\section{Growth per pulse under a chopped ion beam}

A pulsed beam of Si ions strikes an amorphous Ge layer on crystalline Ge. Each pulse creates mobile defects at the amorphous--crystalline interface. The defects drive the interface into the amorphous layer and annihilate in pairs. The model on this page gives the interface advance $h$ during one period $T$ of the beam, once the defect density repeats from pulse to pulse:
\begin{equation}
h=\frac{2b}{K}\,\mathrm{asinh}\!\left(\frac{\sqrt{KDT}}{2}\right).
\label{eq:result}
\end{equation}

\subsection{Model and conventions}

\begin{itemize}
\item $n(t)$ is the number of defects per unit interface area. It is laterally uniform.
\item Each pulse is instantaneous and raises $n$ by $D$. Pulses follow one another at the interval $T$.
\item Between pulses
\begin{equation}
\frac{dn}{dt}=-Kn^2 .
\label{eq:decay}
\end{equation}
The constant $K$ refers to the loss of defects, so it already contains the factor 2 for the two defects that vanish in one encounter.
\item The interface velocity, averaged over the interface area and counted positive towards the amorphous side, is $v=bn$.
\item Thermal growth and amorphisation are left out, and $K$, $b$, $D$ and $T$ are constant and positive.
\end{itemize}

With $n$ per area, $K$ has the dimension area per time and $b$ has the dimension volume per time, so $b/K$ is a length. The remaining parameters form one pure number,
\begin{equation}
g=KDT .
\end{equation}
The inverse hyperbolic sine is $\mathrm{asinh}\,z=\ln\left(z+\sqrt{1+z^2}\right)$. The subscripts $+$ and $-$ mark values just after and just before a pulse in the periodic state.

\subsection{Route 1: solve the decay and close the cycle}

Set $t=0$ just after a pulse. Dividing (\ref{eq:decay}) by $-n^2$ gives $d(1/n)/dt=K$, hence
\begin{equation}
n(t)=\frac{n_+}{1+Kn_+t},\qquad 0\le t<T .
\label{eq:nt}
\end{equation}
The advance in one period is the time integral of the velocity:
\begin{equation}
h=b\int_0^T n(t)\,dt=\frac{b}{K}\ln\left(1+Kn_+T\right).
\label{eq:log}
\end{equation}

The density $n_+$ follows from periodicity. The decay during one period must remove what one pulse adds:
\begin{equation}
n_+-\frac{n_+}{1+Kn_+T}=D .
\end{equation}
With $x=KTn_+$, multiplication by $KT$ turns this into
\begin{equation}
\frac{x^2}{1+x}=g,\qquad\mbox{or}\qquad x^2-gx-g=0 .
\end{equation}
The product of the two roots is $-g<0$, so one root is positive and the other negative. A density cannot be negative, which leaves
\begin{equation}
x=\frac{g+\sqrt{g^2+4g}}{2}.
\end{equation}
The argument of the logarithm in (\ref{eq:log}) is then a perfect square:
\begin{equation}
1+x=\frac{g+2+\sqrt{g^2+4g}}{2}
=\left(\frac{\sqrt g}{2}+\sqrt{1+\frac g4}\right)^2 .
\end{equation}
Its logarithm is $2\,\mathrm{asinh}(\sqrt g/2)$. Inserting this in (\ref{eq:log}) gives (\ref{eq:result}).

\subsection{Route 2: make the rate equation linear}

This route starts from one equation for all times, with the pulses as a source:
\begin{equation}
\frac{dn}{dt}=-Kn^2+D\sum_j\delta(t-jT).
\label{eq:source}
\end{equation}
Define a function that records the accumulated growth,
\begin{equation}
y(t)=\exp\left(K\int_0^t n(t')\,dt'\right).
\label{eq:y}
\end{equation}
The interface has advanced by $(b/K)\ln y$ since $t=0$. Differentiation gives $y'=Kny$. A second differentiation gives $y''=Kn'y+K^2n^2y$. When $n'$ is taken from (\ref{eq:source}), the terms in $n^2$ cancel:
\begin{equation}
y''=KD\sum_j\delta(t-jT)\,y .
\label{eq:linear}
\end{equation}

Follow the pair $(y,\,w)$ with $w=Ty'$, from just before one pulse to just before the next. At the pulse $y$ is continuous and $w$ rises by $gy$. Between pulses $y''=0$, so $w$ is constant and $y$ rises by $w$. The two steps in succession give the matrix
\begin{equation}
M=\left(\begin{array}{cc}1&1\\0&1\end{array}\right)
\left(\begin{array}{cc}1&0\\g&1\end{array}\right)
=\left(\begin{array}{cc}1+g&1\\g&1\end{array}\right).
\end{equation}
Its determinant is 1 and its trace is $2+g$.

The ratio $w/y$ equals $KTn$. If $n$ is periodic, this ratio repeats, so $(y,w)$ is an eigenvector of $M$. Its eigenvalue is the factor by which $y$ grows in one period, $\lambda=\exp(Kh/b)$. This exceeds 1 because $n$ is positive between pulses. The determinant fixes the other eigenvalue as $1/\lambda$. Writing $\lambda=e^{\mu}$, the trace gives
\begin{equation}
2\cosh\mu=2+g,\qquad\mbox{hence}\qquad 4\sinh^2\frac{\mu}{2}=g .
\label{eq:trace}
\end{equation}
Therefore $\mu=2\,\mathrm{asinh}(\sqrt g/2)$, and $h=(b/K)\mu$ is again (\ref{eq:result}).

The matrix also shows that the periodic state is reached. The first row of the eigenvalue equation gives the ratios
\begin{equation}
\left(\frac wy\right)_{\lambda}=\lambda-1-g>0,\qquad
\left(\frac wy\right)_{1/\lambda}=\frac1\lambda-1-g<0 .
\end{equation}
The first sign follows from $\lambda=1+g/2+\sqrt{g+g^2/4}>1+g$. A starting density $n\ge0$ has $w/y\ge0$, so its vector contains a positive amount of the growing eigenvector. After $N$ periods the other component has shrunk relative to it by $\lambda^{-2N}$, and $n$ tends to the periodic solution.

\subsection{Reading the formula}

\textbf{Weak pulses or short periods.} For $g\to0$, $\mathrm{asinh}(\sqrt g/2)$ tends to $\sqrt g/2$ and
\begin{equation}
h\to b\sqrt{\frac{DT}{K}} .
\end{equation}
A steady beam with the same mean supply $G=D/T$ gives this advance too: the balance $G=Kn^2$ yields $v=b\sqrt{G/K}$, and $vT=b\sqrt{DT/K}$.

\textbf{Strong pulses or long periods.} For $g\to\infty$, $h$ approaches $(b/K)\ln g$. Doubling the defect supply per pulse then adds an advance that tends to $(b/K)\ln2$.

The advance per period in units of $b/K$ is plotted against $g$, together with its two limits; in these units no other parameter enters. The full result leaves the square root as $g$ grows and approaches the logarithm from above. It lies between the two limiting curves over the whole range shown.

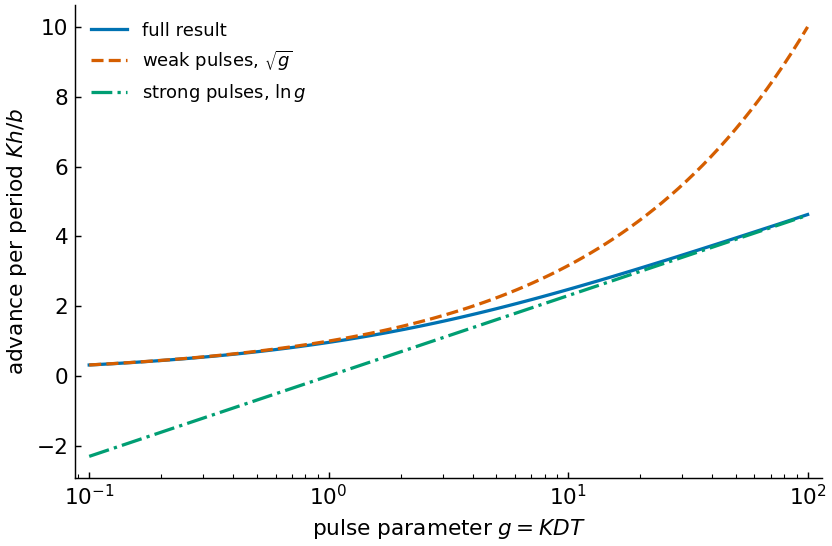

\textbf{Changing the period at fixed mean supply.} With $z=T\sqrt{KG}/2$, the mean velocity is
\begin{equation}
\frac hT=b\sqrt{\frac GK}\;\frac{\mathrm{asinh}\,z}{z},\qquad
\frac{\mathrm{asinh}\,z}{z}=\frac1z\int_0^z\frac{ds}{\sqrt{1+s^2}} .
\label{eq:mean}
\end{equation}
The last expression is the mean of a decreasing function over the interval from 0 to $z$, so it falls as $z$ grows. At fixed $G$, a longer period thus gives slower growth. In the periodic state defects are lost at the mean rate $G$, whatever the period. The average time for which a defect survives is therefore the mean density $h/(bT)$ divided by $G$. At fixed $G$ a longer period shortens this time, and with it the time for which a defect contributes to growth.

\subsection{Numbers for a 10 ms chopper period}

The period is 10~ms. The other parameters are assumed values of the model: $K=$ 300~nm$^2$/ms, $D=$ 0.002~nm$^{-2}$ and $b=$ 15~nm$^3$/s. The results below therefore belong to the model and are not measured properties of Ge.

These inputs give $g=$ 6 and $\mu=$ 2.06. The advance per pulse is
\begin{equation}
h=\frac bK\,\mu ,
\end{equation}
which equals 0.103~pm. This is an average over the interface area. The density just before a pulse is the fraction $n_-/n_+=e^{-\mu}$ of the density just after the previous one, here 0.127. Close to the periodic state, a deviation shrinks by the factor $e^{-2\mu}$ per period, here 0.0161.

The table keeps the mean supply $G$ at the value just used and changes the period. It lists the thickness grown in 100~s in the periodic state, from (\ref{eq:mean}).

\begin{center}
\begin{tabular}{lc}
Beam & Thickness grown (nm)\\
\hline
steady & 1.22\\
period 2~ms & 1.21\\
period 10~ms & 1.03\\
period 50~ms & 0.502
\end{tabular}
\end{center}

\subsection{A pulse of finite length}

A chopper opens for a time $\tau$. The linear equation of Route 2 handles this case when the defects arrive at the constant rate $D/\tau$ while the beam is on. Let $f=\tau/T<1$. During the pulse $y''=(KD/\tau)y$, and the pair $(y,w)$ is multiplied by
\begin{equation}
\left(\begin{array}{cc}
\cosh\sqrt{gf}&\sqrt{f/g}\,\sinh\sqrt{gf}\\
\sqrt{g/f}\,\sinh\sqrt{gf}&\cosh\sqrt{gf}
\end{array}\right).
\end{equation}
During the remaining time $T-\tau$, $y$ rises by $(1-f)w$. The determinant of the full step is still 1. Half its trace gives the advance $h_f=(b/K)\mu_f$ with
\begin{equation}
\cosh\mu_f=\cosh\sqrt{gf}+\frac{1-f}{2}\sqrt{\frac gf}\,\sinh\sqrt{gf}.
\label{eq:finite}
\end{equation}
For $f\to0$ the right side tends to $1+g/2$, which is (\ref{eq:trace}). For $f\to1$ it tends to $\cosh\sqrt g$, and $h_f$ becomes the steady-beam value.

With an assumed opening time of 1~ms and the parameters above, $h_f$ is 0.107~pm. That is 3.5 per cent more than for instantaneous pulses carrying the same $D$.

\subsection{What each route assumes}

Both routes to (\ref{eq:result}) share the premises of the model: equal, instantaneous and evenly spaced pulses, a laterally uniform density, a purely quadratic loss, a velocity proportional to $n$, constant $K$ and $b$, and no thermal growth or amorphisation.

\textbf{Route 1} also takes the periodic state as given. It uses the quadratic loss to obtain the explicit decay (\ref{eq:nt}), and it uses the instantaneous pulse in the jump condition $n_+-n_-=D$. The proportionality $v=bn$ enters when the decay curve is integrated.

\textbf{Route 2} uses the quadratic loss to cancel the terms in $n^2$, which makes the equation for $y$ linear. The proportionality $v=bn$ identifies $\ln y$ with the advance. Convergence to the periodic state follows from the matrix for every starting density $n\ge0$, so it is not a separate premise. The instantaneous pulse enters through the matrix of the jump. Replacing that matrix by the one for a constant supply during $\tau$, and shortening the free step to $T-\tau$, leads to (\ref{eq:finite}).